SOLUTION KEY: DISPLACEMENT CURRENT AND ION CURRENT IN A CHILD-LAW SHEATH

QUESTION

A plane radio-frequency sheath of fixed width s lies between a plasma and an electrode. Its voltage has the mean value V and an rf part whose amplitude also equals V. The ions are singly charged and have mass M.

(a) Derive the Child-law ion current density J_i at the voltage V.
(b) Derive the ion transit time τ_i.
(c) Derive the amplitude J_d of the displacement current density.
(d) Show that J_d/J_i = (9/4) ω s √(M/(2e V)) = (3/4) ω τ_i.
(e) Confirm the factor 3/4 from the ion charge stored in the sheath.
(f) Compare the frequency at which the displacement current reaches the ion current with the frequency at which ω τ_i = 1.
(g) Evaluate the results for O₂⁺ ions in an oxygen resist stripper driven at 27 MHz.

PREMISES AND CONVENTIONS

SI units are used. The coordinate x runs from the plasma edge of the sheath, x = 0, to the electrode, x = s. Fields and currents count as positive when they point towards the electrode. The elementary charge is e > 0, and ω = 2πf is the angular frequency.

The sheath voltage is the potential at the plasma edge minus the potential at the electrode:

V_s(t) = V + V₁ cos ωt, with V₁ = V.

It therefore swings between zero and twice the mean value.

The reference state for the ions is the stationary sheath that has the same width s and the constant voltage V. In this state:

P1. The sheath contains ions and no electrons.
P2. Ions cross it without collisions, and none are created or lost inside it.
P3. At x = 0 the ion velocity and the electric field are both zero.

The symbols J_i and τ_i denote the current density and the transit time of this reference state. The ratio sought thus compares an rf amplitude with a steady current.

For the rf part one further premise is needed:

P4. The width s does not change with time.

SOLUTION

(a) Child-law ion current [6 marks]

Let φ(x) be the potential drop between the plasma edge and the point x. Then φ(0) = 0, φ(s) = V, and the electric field is E = dφ/dx.

An ion that starts at rest and meets no collisions converts its potential energy into kinetic energy:

(1/2) M u² = e φ, so u = √(2eφ/M).

Since ions are neither created nor lost, their current density is the same at every x:

e n u = J_i, so e n = J_i √(M/(2e)) φ^(−1/2).

With ions as the sole charge, Gauss's law ε₀ dE/dx = e n becomes

d²φ/dx² = K φ^(−1/2), where K = (J_i/ε₀) √(M/(2e)).   (1)

Multiply (1) by dφ/dx. The left side is then the derivative of (1/2)(dφ/dx)², and the right side is the derivative of 2φ^(1/2) K. Integrate from 0 to x. Both lower limits vanish, because φ(0) = 0 and E(0) = 0:

(1/2)(dφ/dx)² = 2φ^(1/2) K.

The second derivative in (1) is positive and the slope starts from zero, so the slope is positive for x > 0. The positive root applies:

dφ/dx = 2φ^(1/4) K^(1/2).

Separate the variables and integrate again from x = 0, where φ = 0:

∫ φ^(−1/4) dφ = (4/3) φ^(3/4) = 2x K^(1/2).

Solving for φ^(3/4) and squaring gives

φ^(3/2) = (9/4) K x².   (2)

At x = s the drop is V, hence K = (4/9) V^(3/2)/s². Inserting the definition of K yields the Child law:

J_i = (4/9) ε₀ √(2e/M) V^(3/2)/s².   (3)

Dividing (2) by its value at x = s gives the profile of the potential drop, and differentiation gives the field:

φ(x) = V (x/s)^(4/3),
E(x) = (4/3)(V/s)(x/s)^(1/3).   (4)

(b) Ion transit time [4 marks]

Let v₀ = √(2e V/M) be the velocity with which an ion of the reference state reaches the electrode. The energy equation and the profile (4) give

u(x) = v₀ (x/s)^(2/3).   (5)

The time needed to reach x is the integral of dx/u. With ξ = x/s,

t(x) = (s/v₀) ∫ ξ^(−2/3) dξ = (3s/v₀)(x/s)^(1/3).

The integrand diverges at ξ = 0, but the integral converges, because the exponent −2/3 is greater than −1. At x = s this becomes

τ_i = 3s/v₀ = 3s √(M/(2e V)).   (6)

Inverting t(x) gives the path x(t) = s (t/τ_i)³. As a check, its acceleration is 6 (s/τ_i³) t. The force from (4) along the path is e E = (4/3)(eV/s)(t/τ_i). Since eV = M v₀²/2 and v₀ = 3s/τ_i, this force equals 6 (M s/τ_i³) t, which is M times the acceleration. The path therefore obeys Newton's law.

(c) Displacement current [5 marks]

Let J_c(x,t) be the current density carried by particles in the rf sheath, and let ρ(x,t) be the charge density. Charge conservation and Gauss's law read

∂ρ/∂t + ∂J_c/∂x = 0 and ε₀ ∂E/∂x = ρ.

Differentiate the second equation with respect to time and insert it into the first:

∂/∂x [ J_c + ε₀ ∂E/∂t ] = 0.

The total current density J_T = J_c + ε₀ ∂E/∂t therefore depends on time and not on position. It equals its own average over the sheath:

J_T(t) = (1/s) ∫ J_c dx + (ε₀/s) ∫ (∂E/∂t) dx,

where both integrals run from 0 to s. By P4 the limits are constant, so the time derivative can be taken outside the second integral. The integral of E across the sheath is V_s(t). Hence

J_T(t) = (1/s) ∫ J_c dx + (ε₀/s) dV_s/dt.   (7)

The last term is the displacement current density averaged over the sheath, and this average is the quantity meant in the question. With the given voltage it is

(ε₀/s) dV_s/dt = −(ε₀ ω V₁/s) sin ωt.

Its amplitude is

J_d = ε₀ ω V₁/s = ε₀ ω V/s.   (8)

This is the current density of a plane capacitor with capacitance ε₀/s per unit area. The derivation of (8) did not require the space charge to be constant in time. If ρ is constant in time, Gauss's law gives ∂/∂x(∂E/∂t) = 0. The displacement current density is then the same at every x, and (8) is also its local amplitude.

(d) The ratio [4 marks]

Divide (8) by (3):

J_d/J_i = (ε₀ ω V/s) · 9s²/(4 ε₀ √(2e/M) V^(3/2)).

The constant ε₀ cancels. One power of s remains in the numerator, and V^(1/2) remains in the denominator:

J_d/J_i = (9/4) ω s √(M/(2e V)).   (9)

From (6), s √(M/(2e V)) = τ_i/3. Therefore

J_d/J_i = (3/4) ω τ_i.   (10)

This is the required result. If the rf amplitude is V₁ = aV instead, (8) acquires the factor a while (3) and (6) stay as they are. The ratio becomes (3/4) a ω τ_i, and the question has a = 1.

(e) Confirmation from the stored charge [4 marks]

Let σ_i be the ion charge per unit electrode area in the reference state. Two expressions for it can be compared.

First, the charge density is J_i/u. Integrated over the sheath, it gives

σ_i = ∫ (J_i/u) dx = J_i τ_i.   (11)

Second, Gauss's law relates the stored charge to the fields at the two boundaries. The field at x = 0 is zero, and (4) gives E(s) = (4/3)V/s. Hence

σ_i = ε₀ E(s) = (4/3) ε₀ V/s.   (12)

Equation (12) can be written ε₀V/s = (3/4) σ_i. With (8) and (11),

J_d = ω ε₀V/s = (3/4) ω σ_i = (3/4) ω τ_i J_i.

This agrees with (10), and it shows the origin of the factor. The wall field of the Child profile is 4/3 of the mean field V/s, so the stored ion charge is 4/3 of the charge that a plane capacitor of the same width would hold at the voltage V.

(f) The two frequencies [6 marks]

Two marks on the frequency scale are defined by convention.

The capacitive mark ω_C is the angular frequency at which J_d = J_i. From (10),

ω_C = 4/(3τ_i).

The inertia mark ω_I is the angular frequency at which the phase of the voltage advances by one radian during one transit time:

ω_I = 1/τ_i.

The meaning of the second mark follows from the change of the sheath voltage during an interval τ_i:

V_s(t + τ_i) − V_s(t) = −V · 2 sin(ωτ_i/2) sin(ωt + ωτ_i/2).

Over all starting times t, the largest magnitude of this change is V · 2 |sin(ωτ_i/2)|. It tends to zero with ωτ_i. At ω = ω_I it is 0.959 V, where V is the mean voltage. At this mark, the time an ion needs to cross the reference sheath is thus long enough for the voltage to change by nearly its own mean value.

The ratio of the marks is

ω_C/ω_I = 4/3.   (13)

The width, the voltage and the ion mass have all cancelled. Capacitive behaviour and ion inertia, as measured by these marks, therefore set in at about the same frequency. Changing s, V or M moves both marks by the same factor. For a general amplitude V₁ = aV the ratio would be 4/(3a), so the closeness of the marks rests on an rf amplitude comparable with the mean voltage.

Both marks can also be expressed through the ion density at the electrode, n_w = J_i/(e v₀). Insert (3), written as J_i = (4/9) ε₀ v₀ V/s²:

n_w = (4/9) ε₀ V/(e s²).

The ion plasma frequency belonging to this density is defined by ω_w² = e² n_w/(ε₀ M). It follows that

ω_w² = (4/9) eV/(M s²) = (2/9) v₀²/s² = 2/τ_i²,

where eV/M = v₀²/2 and v₀/s = 3/τ_i were used. Thus τ_i = √2/ω_w, and

J_d/J_i = (3/(2√2)) ω/ω_w.   (14)

The marks are ω_I = ω_w/√2 and ω_C = (2√2/3) ω_w. One characteristic frequency of the ions at the electrode fixes both.

(g) Oxygen resist stripper at 27 MHz [6 marks]

The ions are O₂⁺ with mass M = 32 amu. The model sheath has an assumed mean voltage V = 200 V, an rf amplitude of the same size, and an assumed fixed width s = 1.5 mm. The results below belong to this model sheath.

Angular frequency:
ω = 2πf = 1.70 × 10⁸ s⁻¹.

Ion velocity at the electrode in the reference state:
v₀ = √(2e V/M) = 34.7 km/s.

Ion transit time, from (6):
τ_i = 3s/v₀ = 130 ns.

Phase advance during one transit time:
ω τ_i = 22.0 rad, which corresponds to f τ_i = 3.50 rf periods.

Child-law ion current density, from (3):
J_i = 12.1 A/m².

Displacement current amplitude, from (8):
J_d = 200 A/m².

The quotient of the two current densities is

J_d/J_i = 16.5,

and (10) gives the same value, (3/4) ω τ_i = 16.5.

The two marks, converted to ordinary frequencies, are

f_I = 1/(2πτ_i) = 1.23 MHz,
f_C = 4/(6πτ_i) = 1.64 MHz.

The drive frequency lies above both. In this model sheath the displacement current amplitude therefore exceeds the Child-law ion current by the factor 16.5, and the ion transit time spans 3.50 rf periods.

At which frequency does the displacement current overtake the ion current, and how near is this to the inertia mark? The plot shows the amplitude J_d and the Child-law current density J_i against the frequency f for O₂⁺ ions, with V = V₁ = 200 V and s = 1.5 mm held fixed. J_d rises in proportion to f and crosses the constant J_i at f_C, only slightly above f_I.

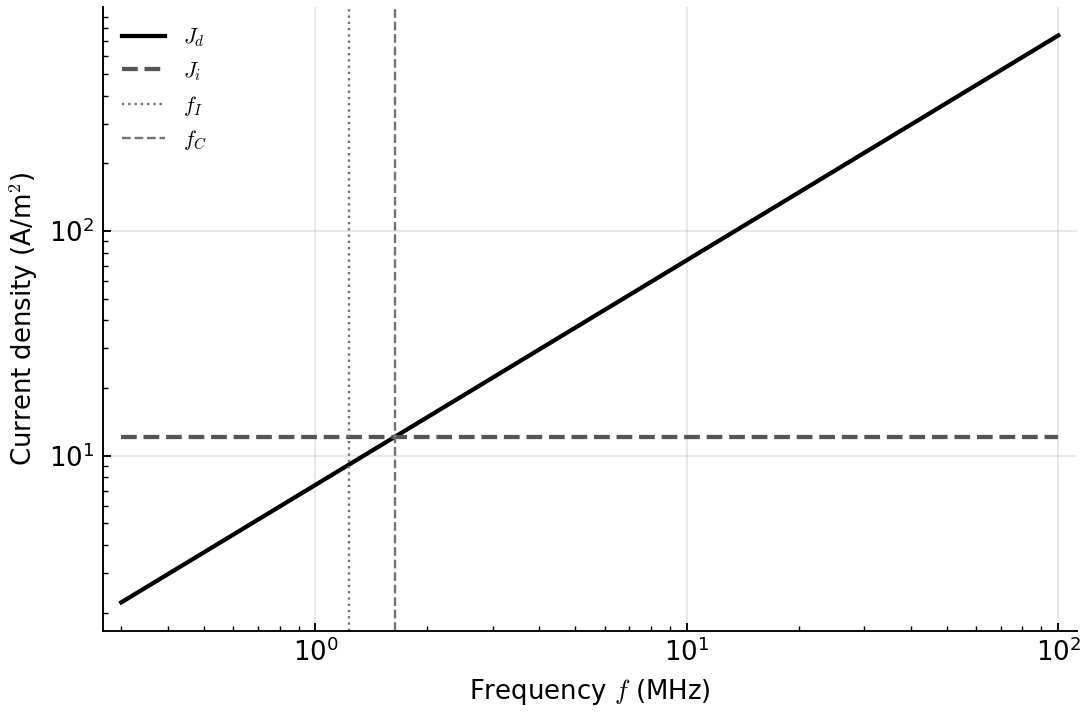

